\textbf{Student.} A pairwise dispersion energy is a sum of $-C_6/r^6$ terms. Why should its gradient need more than the derivative of a function of $r$?

\textbf{Lecturer.} Because in the D3 scheme $C_6$ depends on the geometry. For $N$ atoms at positions $\mathbf R_A$, with distances $r_{AB}$, keep the sixth-order term,
\begin{equation}
E=-\sum_{A<B}C_6^{AB}(x_A,x_B)\,g(r_{AB}),\qquad g(r)=\frac{1}{r^6+b^6},
\end{equation}
where the damping length $b$ is fixed for each pair of elements. The coordination number (CN) of atom $A$ is
\begin{equation}
x_A=\sum_{B\ne A}f(r_{AB}),\qquad f(r)=\sigma\!\left[k_1\left(\frac{r_0}{r}-1\right)\right],\qquad \sigma(u)=\frac{1}{1+e^{-u}},
\end{equation}
with $k_1=16$, $r_0=\frac43(\rho_A+\rho_B)$ and covalent radii $\rho$. Reference coefficients $C_{ij}$, tabulated at CNs $\nu_i$ of $A$ and $\nu'_j$ of $B$, are averaged:
\begin{equation}
C_6^{AB}=\sum_{ij}w_{ij}C_{ij},\qquad w_{ij}=\frac{L_{ij}}{\sum_{kl}L_{kl}},\qquad L_{ij}=e^{-k_3[(x_A-\nu_i)^2+(x_B-\nu'_j)^2]},
\end{equation}
with $k_3=4$.

\textbf{Student.} Differentiating a Gaussian brings down $x_A-\nu_i$. Won't that factor grow far from the references?

\textbf{Lecturer.} The normalisation removes it. Write $\langle\cdot\rangle$ for the average with weights $w_{ij}$. Subtracting from $\partial\ln L_{ij}/\partial x_A=-2k_3(x_A-\nu_i)$ its average gives $\partial\ln w_{ij}/\partial x_A=2k_3(\nu_i-\langle\nu\rangle)$. Hence
\begin{equation}\label{eq:cov}
\frac{\partial C_6^{AB}}{\partial x_A}=2k_3\bigl(\langle\nu C\rangle-\langle\nu\rangle\langle C\rangle\bigr)=8\,\mathrm{cov}_L(\nu_i,C_{ij}).
\end{equation}
This covariance tends to zero when one value of $\nu_i$ takes all the weight.

\textbf{Student.} Still, moving one atom changes every CN and so every $C_6$. Don't $N$ atoms times $N^2$ pairs cost $N^3$ operations?

\textbf{Lecturer.} Collect the sums first. Define
\begin{equation}
D_A=\frac{\partial E}{\partial x_A}=-\sum_{B\ne A}g(r_{AB})\frac{\partial C_6^{AB}}{\partial x_A}.
\end{equation}
The gradient gains $\sum_BD_B\nabla_Ax_B$, and the force gains its negative. Since $r_{AB}$ enters both $x_A$ and $x_B$,
\begin{equation}\label{eq:force}
\mathbf F_A=-\nabla_AE=\sum_{B\ne A}\Bigl[C_6^{AB}g'(r_{AB})-(D_A+D_B)f'(r_{AB})\Bigr]\frac{\mathbf R_A-\mathbf R_B}{r_{AB}},
\end{equation}
where $f'=-k_1r_0f(1-f)/r^2$. One pass over pairs gives the $x_A$, a second the $D_A$, a third the forces. With a fixed number of references per element the cost is $O(N^2)$.

\textbf{Student.} What decides which of those two terms is larger?

\textbf{Lecturer.} Start with dimensions. The CNs are pure numbers, and $C_6$, an energy times a length to the sixth power, is linear in the $C_{ij}$. Multiplying all distances, radii and $b$ by $\lambda$ leaves each $C_6$ unchanged and multiplies both terms of Eq.~\eqref{eq:force} by $\lambda^{-7}$. Their ratio therefore depends on $r/r_0$, $b/r$, $k_1$, $k_3$, the reference CNs and the ratios of the $C_{ij}$. The regimes follow from expanding $\sigma$:
\begin{equation}\label{eq:sigma}
\sigma(u)=\begin{cases}
1-e^{-u}+O(e^{-2u}), & u\gg1,\\
\frac12+\frac14u+O(u^3), & |u|\ll1,\\
e^{u}-e^{2u}+O(e^{3u}), & u\ll-1.
\end{cases}
\end{equation}
A close neighbour counts as one, and the count falls through $\frac12$ at $r_0$ over a width $r_0/k_1$. At fixed $r\ne r_0$, large $k_1$ turns $f$ into a step, while small $k_1$ makes each atom count one half.

\textbf{Student.} But $u$ stops at $-k_1$ as $r\to\infty$. Distant atoms never stop counting.

\textbf{Lecturer.} Correct. For $r\gg k_1r_0$, expansion in $1/r$ gives $f\simeq f_\infty[1+(1-f_\infty)k_1r_0/r]$, with $f_\infty=\sigma(-k_1)=1.13 \times 10^{-7}$. A uniform number density $n$ out to a large radius $R$ then contributes
\begin{equation}
4\pi n\int_0^Rf\,r^2\,dr=\left(\frac{R}{R_*}\right)^3\left[1+\frac32(1-f_\infty)\frac{k_1r_0}{R}+O(R^{-2})\right],
\end{equation}
where $R_*=(4\pi nf_\infty/3)^{-1/3}$. The CN of an infinite crystal diverges, so its definition needs a cutoff.

\textbf{Student.} Then give me a crystal, and state the cutoff.

\textbf{Lecturer.} Take a model of bcc sodium with assumed parameters: lattice constant $a=4.2$~\AA, radius $\rho=1.4$~\AA, and two references, $\nu_0=0$ and $\nu_1=\Delta=1$. Assume also $C_{00}=1000$, $C_{01}=C_{10}=350$ and $C_{11}=120$, in eV\,\AA$^6$. The numbers that follow belong to this model. Here $r_0=3.73$~\AA\ and $r_0/k_1=0.233$~\AA. With $n=2/a^3$, the leading distant contribution reaches one at $R_*=428$~\AA, where the first correction in the bracket is $0.21$.

For the CN, keep the first five shells at every $a$. They hold $z_m=8,6,12,24,8$ atoms at $r_m/a=\sqrt3/2,\,1,\,\sqrt2,\,\sqrt{11}/2,\,\sqrt3$. Each atom then has $x=\sum_mz_mf(r_m)=5.75$.

\textbf{Student.} That is far beyond the last reference. Aren't you extrapolating?

\textbf{Lecturer.} The weights are positive and sum to one, so $C_6$ stays between $C_{11}$ and $C_{00}$. They factorise into one weight per atom. The ratio of an atom's upper to lower weight is $e^t$, with $t=2k_3\Delta(x-\Delta/2)$, so the upper weight is $p=\sigma(t)$ and the lower is $q=1-p$. At $x_A=x_B=x$,
\begin{equation}
C_6=q^2C_{00}+2pq\,C_{01}+p^2C_{11},
\end{equation}
and Eq.~\eqref{eq:cov} becomes
\begin{equation}\label{eq:slope}
\frac{\partial C_6}{\partial x_A}=-2k_3\Delta\,pq\,\bigl[q(C_{00}-C_{01})+p(C_{01}-C_{11})\bigr].
\end{equation}
With $\bar C=(C_{00}+2C_{01}+C_{11})/4$, Eq.~\eqref{eq:sigma} gives
\begin{equation}
C_6=\begin{cases}
C_{11}+2(C_{01}-C_{11})e^{-t}+O(e^{-2t}), & t\gg1,\\
\bar C-\frac14(C_{00}-C_{11})\,t+O(t^2), & |t|\ll1,\\
C_{00}-2(C_{00}-C_{01})e^{t}+O(e^{2t}), & t\ll-1.
\end{cases}
\end{equation}
The crossover lies at $x=\Delta/2$ and has width $1/(2k_3\Delta)$. At fixed $x\ne\Delta/2$, small $k_3$ gives the plain mean $\bar C$, and large $k_3$ selects the nearest reference. Because $t\ge-k_3\Delta^2$, even $x=0$ gives $977$~eV\,\AA$^6$, below $C_{00}$. Our lattice has $t=42.0$, so $C_6$ exceeds $C_{11}$ by the fraction $2.2 \times 10^{-18}$.

\textbf{Student.} In a perfect bcc lattice the forces vanish by inversion symmetry. What is left for your gradient to change?

\textbf{Lecturer.} The response to dilation. The energy per atom is $\varepsilon=-\frac12C_6S$, where $S=\sum_Bg(r_{AB})$ runs over all other atoms. Thus
\begin{equation}
\frac{d\varepsilon}{d\ln a}=\varepsilon\,(\gamma-\mu),\qquad \gamma=\frac{d\ln C_6}{d\ln a},\qquad \mu=-\frac{d\ln S}{d\ln a}.
\end{equation}
Here $\mu$ is a $g$-weighted mean of $6r^6/(r^6+b^6)$, so $0<\mu\le6$. Both CNs change together, which supplies a factor of two:
\begin{equation}\label{eq:gamma}
\gamma=-\frac{2h}{C_6}\frac{\partial C_6}{\partial x_A},\qquad h=-\frac{dx}{d\ln a}=k_1\sum_mz_m\frac{r_0}{r_m}f(r_m)\,[1-f(r_m)].
\end{equation}
For $t\gg1$, Eq.~\eqref{eq:slope} reduces this to
\begin{equation}
\gamma=4k_3\Delta\,h\left(\frac{C_{01}}{C_{11}}-1\right)e^{-t}\,\bigl[1+O(e^{-t})\bigr].
\end{equation}
Although $h=42.4$, we get $\gamma=7.5 \times 10^{-16}$. The suppression comes from where the references lie, since $e^{-t}$ contains none of the $C_{ij}$. Further shells would raise $x$ and lower $e^{-t}$ again.

\textbf{Student.} Then why not drop the CN term?

\textbf{Lecturer.} Because expansion brings $x$ back to $\Delta/2$, at a lattice constant $a_c$. Keeping the first shell alone, $z_1f=\Delta/2$ gives, for $\ell=\ln(2z_1/\Delta-1)<k_1$,
\begin{equation}
a_c\simeq\frac{2r_0}{\sqrt3\,(1-\ell/k_1)},\qquad h_c\simeq\frac{\Delta}{2}\left(1-\frac{\Delta}{2z_1}\right)(k_1-\ell).
\end{equation}
This estimate is $a_c\simeq5.19$~\AA; five shells give $5.25$~\AA. There $t$ changes by one over a width $a_c/(2k_3\Delta h_c)$, which is $0.11$~\AA\ with five shells. Setting $p=q=\frac12$ in Eqs.~\eqref{eq:slope} and \eqref{eq:gamma} yields
\begin{equation}
\gamma_c=\frac{k_3\Delta\,h_c\,(C_{00}-C_{11})}{2\bar C}.
\end{equation}
So $a_c$ is proportional to $r_0$, and in the one-shell estimate $\gamma_c$ grows linearly with each of $k_1$ and $k_3$. The five-shell values are:
\begin{center}
\begin{tabular}{cccc}
\hline
$a$ (\AA) & $x$ & $C_6$ (eV\,\AA$^6$) & $\gamma$\\
\hline
$4.20$ & $5.75$ & $120.0$ & $7.5 \times 10^{-16}$\\
$4.80$ & $1.49$ & $120.2$ & $0.20$\\
$5.25$ & $0.500$ & $455.0$ & $23.6$\\
$6.00$ & $0.105$ & $947.9$ & $0.48$\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} At $a_c$ that is larger than any possible $\mu$. Does dispersion push the atoms apart?

\textbf{Lecturer.} In this model, yes. Since $\varepsilon<0$ and $\mu\le6$, expansion lowers the dispersion energy wherever $\gamma>6$, whatever the value of $b$. On either side of $a_c$, $\gamma$ passes through 6, at $4.96$~\AA\ and at $5.47$~\AA. For $b=0$, dropping the CN term changes $d\varepsilon/d\ln a$ by the fraction $\gamma/6=1.3 \times 10^{-16}$ at $a=4.2$~\AA, and gives it the wrong sign at $a_c$.

The sign of $d\varepsilon/d\ln a$ is set by $\gamma-\mu$, so the plot compares the five-shell $\gamma$ of Eq.~\eqref{eq:gamma} with the bound $\mu\le6$ as $a$ varies, at $k_1=16$, $k_3=4$ and our assumed radius and references. You see a single peak just below $a_c$, standing above the bound between 4.96 and 5.47~\AA. On either side one reference takes nearly all the weight, and $\gamma$ falls towards zero.

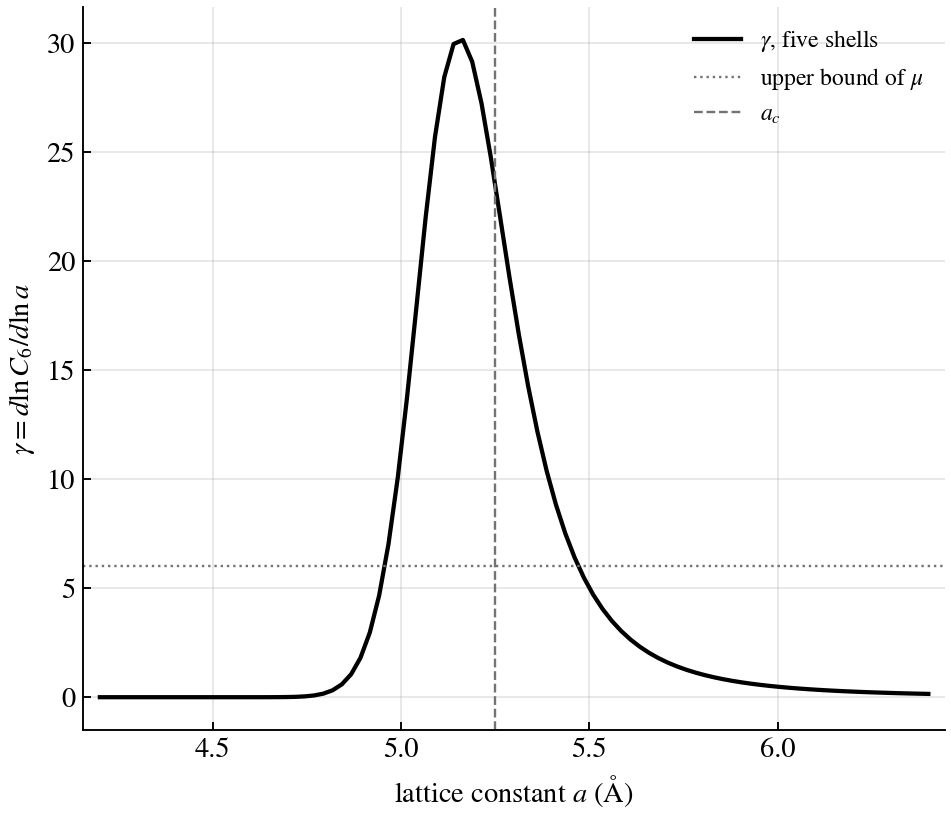

